# Appendix A. Kinetic inductance and reset time of a superconducting wire detector

A current-biased superconducting wire registers a photon by forming a short resistive region, the hotspot, which diverts the bias current into a load. Once the hotspot has healed, the return of the current is governed by the inductance of the wire and the resistance of the load. We derive the kinetic inductance from the linear response of a disordered superconductor, express it through the sheet resistance and the energy gap, and solve the circuit equation for the reset time.

## A.1 Premises and conventions

SI units are used, and $e>0$ is the elementary charge. The wire is a strip of length $l$ along $x$, width $w$ and thickness $d$, with volume $\mathcal V=lwd$. Its normal-state dc conductivity is $\sigma_N$, and its sheet resistance is $R_s=1/(\sigma_N d)$. The gap $\Delta$ is the minimum energy of one quasiparticle, so that breaking a pair costs $2\Delta$.

**P1. Normal state.** Independent electrons of density $n_e$ and effective mass $m$ scatter elastically from nonmagnetic disorder. The disorder-averaged conductivity has the Drude form $\operatorname{Re}\sigma(\omega)=\sigma_N/(1+\omega^2\tau_s^2)$, with $\sigma_N=n_ee^2\tau_s/m$ and scattering time $\tau_s$. We write $\Gamma=\hbar/\tau_s$. The Fermi energy is much larger than $\Gamma$, $\Delta$ and $k_BT$; averaged spectral properties are taken to be independent of the position in the band, and energy integrals extend to $\pm\infty$. A static uniform vector potential drives no current in the normal state.

**P2. Superconducting state.** The wire is a weak-coupling, $s$-wave BCS superconductor in equilibrium at a temperature $T$ below its critical temperature $T_c$. The gap is uniform in space.

**P3. Linear, slow response.** The current is kept to first order in the vector potential, with $\Delta$ at its zero-current value. It varies on times long compared with $\hbar/\Delta$ and is taken to follow the static response. Dissipation by thermal quasiparticles is omitted.

**P4. Uniform current.** The current density is uniform over the cross-section. We adopt this premise for $d\ll\lambda$ and $w\ll\Lambda$, where $\lambda$ is the penetration depth and $\Lambda=2\lambda^2/d$ is the Pearl length.

**P5. Lumped circuit.** An ideal source of constant current $I_b$ feeds the wire and a load resistance $R_L$ connected in parallel. Magnetic inductance and capacitance are omitted.

**P6. Hotspot.** The hotspot is a constant series resistance $R_h$ that lasts for a time $t_h$ and then vanishes. It occupies a length much shorter than $l$, and the inductance of the wire is taken to be the same before, during and after the event.

Two further conditions, the dirty limit $\Gamma\gg\Delta$ and the low-temperature limit $T\ll T_c$, are introduced in Section A.5.

## A.2 From the supercurrent to an inductance

Impose periodic boundary conditions along $x$ and choose the gauge in which the order parameter is real and uniform. A supercurrent is then described by a uniform vector potential $A$ along the wire. By P3 the current density is linear in $A$,

$$
j=-KA, \tag{A1}
$$

which defines the stiffness $K$. The electric field is $E_x=-\partial A/\partial t$, so that $\partial j/\partial t=KE_x$. By P4 the current is $I=jwd$, and the voltage drop in the direction of the current is $V=E_xl$. Substitution gives

$$
V=L_k\frac{dI}{dt},\qquad L_k=\frac{l}{Kwd}. \tag{A2}
$$

The wire therefore acts as an inductor. The work needed to raise the current from zero to $I$ is $\int VI\,dt=L_kI^2/2$. No magnetic field energy has entered the argument: this work is stored in the moving electrons, and $L_k$ is the kinetic inductance. Because $K$ is a linear response coefficient, $L_k$ does not depend on $I$.

The inductance per square is $L_\square=1/(Kd)$, so that $L_k=L_\square l/w$. Equation (A1), read as a local relation and combined with Ampère's law, gives the London equation $\nabla^2\mathbf B=\mu_0K\mathbf B$. The lengths in P4 are thus

$$
\lambda=\frac{1}{\sqrt{\mu_0K}}=\sqrt{\frac{L_\square d}{\mu_0}},\qquad \Lambda=\frac{2L_\square}{\mu_0}. \tag{A3}
$$

It remains to calculate $K$.

## A.3 Linear response of the disordered superconductor

By P1 the single-electron Hamiltonian, disorder included, is invariant under time reversal, so its orbitals can be chosen real. Label them by $a$, and measure their energies $\xi_a$ from the Fermi level. A uniform gap pairs the two spin states of the same orbital. In terms of the spinor $\Psi_a=(c_{a\uparrow},c_{a\downarrow}^\dagger)^{\mathsf T}$, the mean-field Hamiltonian is, up to a constant,

$$
H=\sum_a\Psi_a^\dagger h_a\Psi_a,\qquad h_a=\xi_as_3+\Delta s_1,
$$

where $s_1$ and $s_3$ are Pauli matrices. They anticommute, so $h_a^2=\xi_a^2+\Delta^2$. At the Matsubara energies $\epsilon_n=(2n+1)\pi k_BT$, with $n$ any integer, the Green function is consequently

$$
G_a=(i\epsilon_n-h_a)^{-1}=-\frac{i\epsilon_n+h_a}{\xi_a^2+\Omega_n^2},\qquad \Omega_n=\sqrt{\epsilon_n^2+\Delta^2}. \tag{A4}
$$

The vector potential enters through the replacement $p_x\to p_x+eA$ for each electron. It adds to the Hamiltonian

$$
H'=-AJ+\frac{n_e\mathcal Ve^2}{2m}A^2,\qquad J=-\frac{e}{m}\sum_{\text{electrons}}p_x .
$$

The current density is $j=-\langle\partial H'/\partial A\rangle/\mathcal V$. Writing $\langle J\rangle=\chi_\Delta A$ to first order and comparing with (A1), we obtain

$$
K=\frac{n_ee^2}{m}-\frac{\chi_\Delta}{\mathcal V}. \tag{A5}
$$

Between real orbitals the matrix elements of $J$ are imaginary and antisymmetric, $J_{ba}=-J_{ab}$. When the spin-down operators are reordered to fit the spinor, the sign from their anticommutation cancels the sign from this antisymmetry. Hence $J=\sum_{ab}J_{ab}\Psi_a^\dagger\Psi_b$, with the unit matrix in spinor space. The static Kubo formula for a quadratic Hamiltonian then reads

$$
\chi_\Delta=-k_BT\sum_n\sum_{ab}|J_{ab}|^2\operatorname{tr}(G_aG_b).
$$

The Pauli matrices are traceless and obey $\operatorname{tr}(s_is_k)=2\delta_{ik}$. With (A4) this gives $\operatorname{tr}(G_aG_b)=-2\Pi_\Delta(\xi_a,\xi_b)$, where

$$
\Pi_\Delta(\xi,\xi')=\frac{\epsilon_n^2-\Delta^2-\xi\xi'}{(\xi^2+\Omega_n^2)(\xi'^2+\Omega_n^2)}. \tag{A6}
$$

By P1 the stiffness vanishes for $\Delta=0$, so (A5) requires $n_ee^2/m=\chi_0/\mathcal V$. The electron density is the same in the two states, and we can use this relation to eliminate the first term of (A5):

$$
K=\frac{2k_BT}{\mathcal V}\sum_n\sum_{ab}|J_{ab}|^2\left[\Pi_0(\xi_a,\xi_b)-\Pi_\Delta(\xi_a,\xi_b)\right]. \tag{A7}
$$

The matrix elements in (A7) belong to the normal metal and are fixed by its conductivity. By P1 their averaged spectral weight depends on the two energies through the difference $u=\xi'-\xi$. The Kubo–Greenwood formula, with both spins counted, equates this weight to $\operatorname{Re}\sigma$ at the frequency $u/\hbar$:

$$
\frac{2\pi\hbar}{\mathcal V}\sum_{ab}\overline{|J_{ab}|^2\,\delta(\xi-\xi_a)\,\delta(\xi'-\xi_b)}=\sigma_N\frac{\Gamma^2}{\Gamma^2+u^2}.
$$

The bar denotes the disorder average. Inserting this into (A7) turns the sum over orbitals into two energy integrals:

$$
K=\frac{\sigma_Nk_BT}{\pi\hbar}\int_{-\infty}^{\infty}\frac{\Gamma^2\,du}{\Gamma^2+u^2}\int_{-\infty}^{\infty}d\xi\sum_n\left[\Pi_0(\xi,\xi+u)-\Pi_\Delta(\xi,\xi+u)\right]. \tag{A8}
$$

## A.4 The energy integrals

At fixed $u$ the leading terms of $\Pi_0$ and $\Pi_\Delta$ cancel at large $\epsilon_n^2+\xi^2$, and their difference falls off as $(\epsilon_n^2+\xi^2)^{-2}$. The sum over $n$ and the integral over $\xi$ therefore converge absolutely, and the integral may be done first.

Close the contour in the upper half of the $\xi$ plane. The poles at $\xi=i\Omega_n$ and $\xi=-u+i\Omega_n$ give

$$
\int_{-\infty}^{\infty}\frac{d\xi}{(\xi^2+\Omega_n^2)[(\xi+u)^2+\Omega_n^2]}=\frac{2\pi}{\Omega_n(u^2+4\Omega_n^2)},
$$

$$
\int_{-\infty}^{\infty}\frac{\xi(\xi+u)\,d\xi}{(\xi^2+\Omega_n^2)[(\xi+u)^2+\Omega_n^2]}=\frac{2\pi\Omega_n}{u^2+4\Omega_n^2}.
$$

According to (A6), the integral of $\Pi_\Delta$ is $\epsilon_n^2-\Delta^2$ times the first expression, minus the second. The combination contains the factor $\epsilon_n^2-\Delta^2-\Omega_n^2=-2\Delta^2$. The integral of $\Pi_0$ thus vanishes, and

$$
\int_{-\infty}^{\infty}(\Pi_0-\Pi_\Delta)\,d\xi=\frac{4\pi\Delta^2}{\Omega_n(u^2+4\Omega_n^2)}. \tag{A9}
$$

These terms are positive, so the integral over $u$ may be taken term by term. Partial fractions give

$$
\int_{-\infty}^{\infty}\frac{\Gamma^2\,du}{(\Gamma^2+u^2)(u^2+4\Omega_n^2)}=\frac{\pi\Gamma}{2\Omega_n(\Gamma+2\Omega_n)}.
$$

Collecting the factors in (A8), we find

$$
K=\frac{2\pi\sigma_N}{\hbar}\,k_BT\sum_{n=-\infty}^{\infty}\frac{\Delta^2}{\Omega_n^2}\,\frac{\Gamma}{\Gamma+2\Omega_n}. \tag{A10}
$$

## A.5 Dirty limit and low temperature

As $\Gamma/\Delta\to\infty$ at fixed $\sigma_N$, the last factor in (A10) rises monotonically to one. The remaining sum converges, so the limit can be taken inside it. The partial-fraction expansion of the hyperbolic tangent,

$$
\sum_{n=-\infty}^{\infty}\frac{1}{(2n+1)^2\pi^2+z^2}=\frac{\tanh(z/2)}{2z},
$$

taken at $z=\Delta/k_BT$, gives $k_BT\sum_n\Delta^2/\Omega_n^2=(\Delta/2)\tanh(\Delta/2k_BT)$. Hence

$$
K=\frac{\pi\sigma_N\Delta}{\hbar}\tanh\frac{\Delta}{2k_BT}.
$$

Insert this into (A2) and use $\sigma_Nd=1/R_s$. The thickness drops out, leaving

$$
L_k(T)=\frac{\hbar R_s}{\pi\Delta}\,\frac{l}{w}\,\coth\frac{\Delta}{2k_BT}. \tag{A11}
$$

For nonmagnetic disorder and a uniform gap, Anderson's theorem allows $\Delta(T)$ to be taken from the weak-coupling BCS gap equation,

$$
\ln\frac{\Delta_0}{\Delta}=2\int_0^\infty\frac{d\theta}{\exp(\Delta\cosh\theta/k_BT)+1},\qquad \Delta_0=\pi\exp(-\gamma_E)\,k_BT_c. \tag{A12}
$$

Here $\Delta_0$ is the gap at zero temperature and $\gamma_E$ is Euler's constant, so that $\Delta_0/k_BT_c$ equals 1.764. For $T\ll T_c$ the integral in (A12) vanishes exponentially, and the hyperbolic cotangent in (A11) tends exponentially to one. The kinetic inductance becomes

$$
\boxed{L_k=\frac{\hbar R_s\,l}{\pi\Delta_0\,w}} \tag{A13}
$$

The effect of a finite scattering rate also follows from (A10). At $T\to0$, replace $k_BT\sum_n$ by $\int d\epsilon/2\pi$ and substitute $\epsilon=\Delta_0\sinh\theta$. With $g=2\Delta_0/\Gamma$ the result is $K=(\pi\sigma_N\Delta_0/\hbar)\,C(g)$, where

$$
C(g)=\frac{2}{\pi}\int_0^\infty\frac{d\theta}{\cosh\theta\,(1+g\cosh\theta)}=1-\frac{2g}{\pi}\,\frac{\operatorname{arcosh}(1/g)}{\sqrt{1-g^2}}. \tag{A14}
$$

The last form holds for $g<1$. To obtain it, split the integrand into $1/\cosh\theta-g/(1+g\cosh\theta)$ and integrate both parts in the variable $\tanh(\theta/2)$. A finite $\Gamma$ thus multiplies (A13) by $1/C(g)$, which exceeds one and tends to one as $g\to0$.

## A.6 The detection circuit

Let $I(t)$ be the current in the wire. By P5 the load carries $I_b-I$, and the voltage across both branches is $V=R_L(I_b-I)$. Equating it to the voltage along the wire gives

$$
L_k\frac{dI}{dt}+R(t)\,I=R_L(I_b-I), \tag{A15}
$$

where $R(t)$ is the hotspot resistance. We place the origin of time at the moment of healing. By P6, $R=R_h$ for $-t_h<t<0$, and $R=0$ otherwise. All terms other than the derivative are bounded, so $I$ is continuous at both switching times. Before the event the circuit is in its steady state, $I=I_b$ and $V=0$.

**Diversion of the current.** While the hotspot exists, (A15) is a linear equation with constant coefficients. Its stationary solution is $I_bR_L/(R_h+R_L)$, and deviations from that value decay with the time constant $\tau_h=L_k/(R_h+R_L)$. The solution with $I(-t_h)=I_b$ is

$$
I(t)=\frac{I_b}{R_h+R_L}\left[R_L+R_h\exp\left(-\frac{t+t_h}{\tau_h}\right)\right].
$$

The current left in the wire at the moment of healing, $I_0=I(0)$, is therefore given by

$$
\frac{I_0}{I_b}=\frac{R_L+R_h\exp(-t_h/\tau_h)}{R_h+R_L}. \tag{A16}
$$

This ratio lies between zero and one. It tends to zero when both $R_h\gg R_L$ and $t_h\gg\tau_h$, and we call this limit the zero-current start.

**Recovery.** For $t>0$ the wire has no resistance. The deficit $\delta I=I_b-I$ then obeys $L_k\,d(\delta I)/dt=-R_L\,\delta I$, with the initial value $I_b-I_0$. Since $L_k$ is constant, the deficit decays exponentially:

$$
I(t)=I_b-(I_b-I_0)\exp(-t/\tau),\qquad \tau=\frac{L_k}{R_L}. \tag{A17}
$$

For the zero-current start this reduces to

$$
\boxed{I(t)=I_b\left[1-\exp\left(-\frac{R_Lt}{L_k}\right)\right]} \tag{A18}
$$

The output voltage rises during the diversion, peaks at $t=0$ with the value $R_L(I_b-I_0)$, and then decays as $\exp(-t/\tau)$. The ratio of the decay and rise time constants is $\tau/\tau_h=1+R_h/R_L$.

Integration of the decaying part of the pulse gives its area and the heat delivered to the load:

$$
\int_0^\infty V\,dt=L_k(I_b-I_0),\qquad \int_0^\infty\frac{V^2}{R_L}\,dt=\tfrac12L_k(I_b-I_0)^2 .
$$

The source supplies $I_b$ times the first integral. Subtracting the heat leaves $L_k(I_b^2-I_0^2)/2$, which is the increase of the kinetic energy found in Section A.2. At given $I_0$ neither integral depends on $R_L$, so the load sets the duration of the recovery without changing the energy exchanged.

## A.7 The reset time

The current in (A17) approaches $I_b$ asymptotically, so a reset time needs a threshold. Define $t_\eta$ as the time after healing at which the current reaches $\eta I_b$, with $I_0/I_b<\eta<1$. Setting $I(t_\eta)=\eta I_b$ and taking the logarithm gives

$$
t_\eta=\tau\ln\frac{1-I_0/I_b}{1-\eta}. \tag{A19}
$$

A residual current thus shortens the reset by $-\tau\ln(1-I_0/I_b)$, an amount independent of the threshold. For the zero-current start, with the inductance (A13),

$$
\boxed{t_\eta=\frac{\hbar}{\pi\Delta_0}\,\frac{R_s}{R_L}\,\frac{l}{w}\,\ln\frac{1}{1-\eta}} \tag{A20}
$$

Equation (A20) holds under P1–P6 for $\Gamma\gg\Delta_0$, $T\ll T_c$ and $I_0\ll I_b$. Three consequences follow.

1. The time constant $\tau$ is the gap time $\hbar/\pi\Delta_0$ multiplied by the ratio of the normal resistance of the whole wire, $R_sl/w$, to the load resistance. At fixed $\eta$ the reset time does not depend on $I_b$.
2. A wire that covers a fraction $\phi$ of an area $S$ has $l=\phi S/w$. For a given film, load and covered area, the reset time is proportional to $1/w^2$.
3. Suppose that each count returns the current to zero and that the wire is insensitive while $I<\eta I_b$. Successive counts are then separated by at least $t_\eta$, and the count rate cannot exceed $1/t_\eta$.

## A.8 Numerical illustration

Consider a model of a MoSi microwire on silicon, of width 1 µm and length 1 mm, which makes 1000 squares. For the film we assume a sheet resistance of 500 Ω, a critical temperature of 4 K, a thickness of 4 nm and a scattering time of 1 fs. For the operating point we assume a temperature of 0.8 K, a load of 50 Ω and a bias current of 50 µA. For the hotspot we assume a resistance of 2000 Ω lasting 0.3 ns. Linearity at this bias is taken from P3. All results below belong to this model and are not measured properties of MoSi.

**Inductance.** Equation (A12) gives a zero-temperature gap of 0.608 meV. By (A13) the inductance per square is 0.172 nH, and the kinetic inductance of the wire is 172 nH. Solving (A12) at the operating temperature and using (A11) raises this value by 0.042 %. The parameter $g$ is 0.0018, for which (A14) raises it by 0.83 %. Both corrections are below one per cent, and we continue with (A13).

**Conditions of P4.** From (A3), the penetration depth is 741 nm and the Pearl length is 274 µm. The ratios $d/\lambda$ and $w/\Lambda$ are 0.0054 and 0.0036, so both inequalities in P4 are met.

**Pulse.** The rise time constant $\tau_h$ is 84.0 ps, and the recovery time constant $\tau$ is 3.45 ns. The shorter of the two is 78 times $\hbar/\Delta_0$, in accord with P3. A fully normal segment of resistance $R_h$ has the length $R_hw/R_s$, here 4.0 µm or 0.40 % of the wire, in accord with P6. Equation (A16) leaves 5.19 % of the bias current in the wire at healing, and the output peaks at 2.37 mV.

**Reset.** The table lists the reset times for three thresholds.

| Threshold $\eta$ | $t_\eta$ for the zero-current start, (A20), in ns | $t_\eta$ with residual current, (A19), in ns | Rate bound $1/t_\eta$ for the zero-current start, in MHz |
|---|---|---|---|
| 0.9 | 7.93 | 7.75 | 126 |
| 0.95 | 10.3 | 10.1 | 96.9 |
| 0.99 | 15.9 | 15.7 | 63.0 |

The residual current shortens each reset time by 0.18 ns. From a zero-current start, the model wire regains 90 % of its bias current in 7.93 ns and 99 % in 15.9 ns.

The plot below shows the current in the wire through diversion and recovery, residual current included, for the load of 50 Ω and for half and twice that load, with $L_k$, $I_b$, $R_h$ and $t_h$ held at their model values. The fast drop is almost the same in all three cases because $R_h\gg R_L$, whereas the recovery time constant $\tau=L_k/R_L$ halves each time the load is doubled. The marked lines cross where the current for the model load reaches the threshold $\eta$ = 0.9, at the time of 7.75 ns given by (A19).

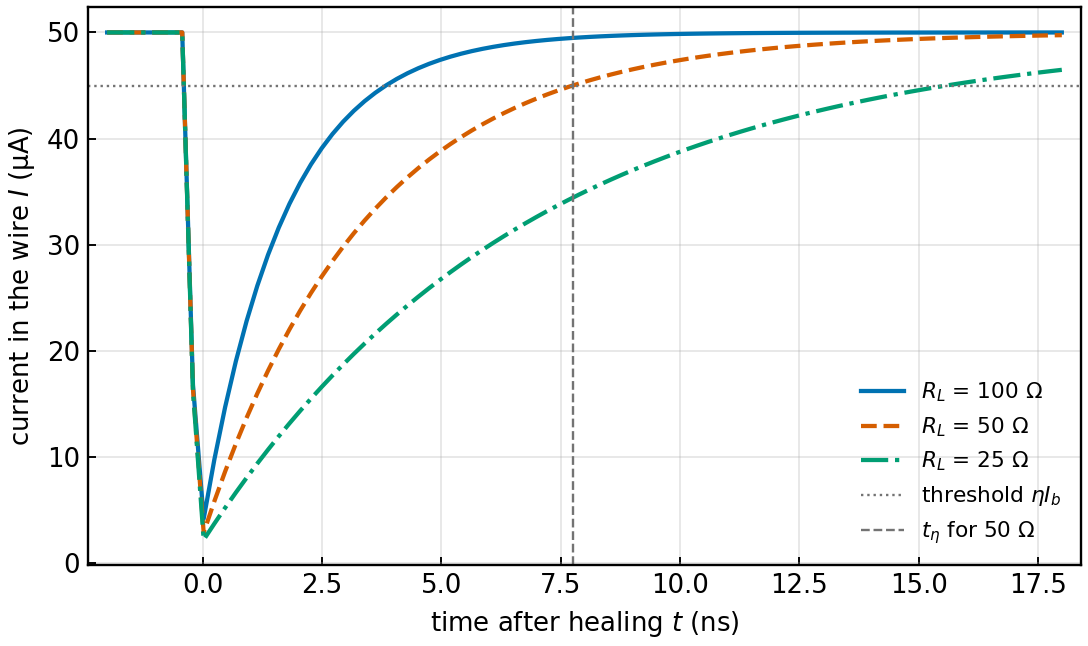

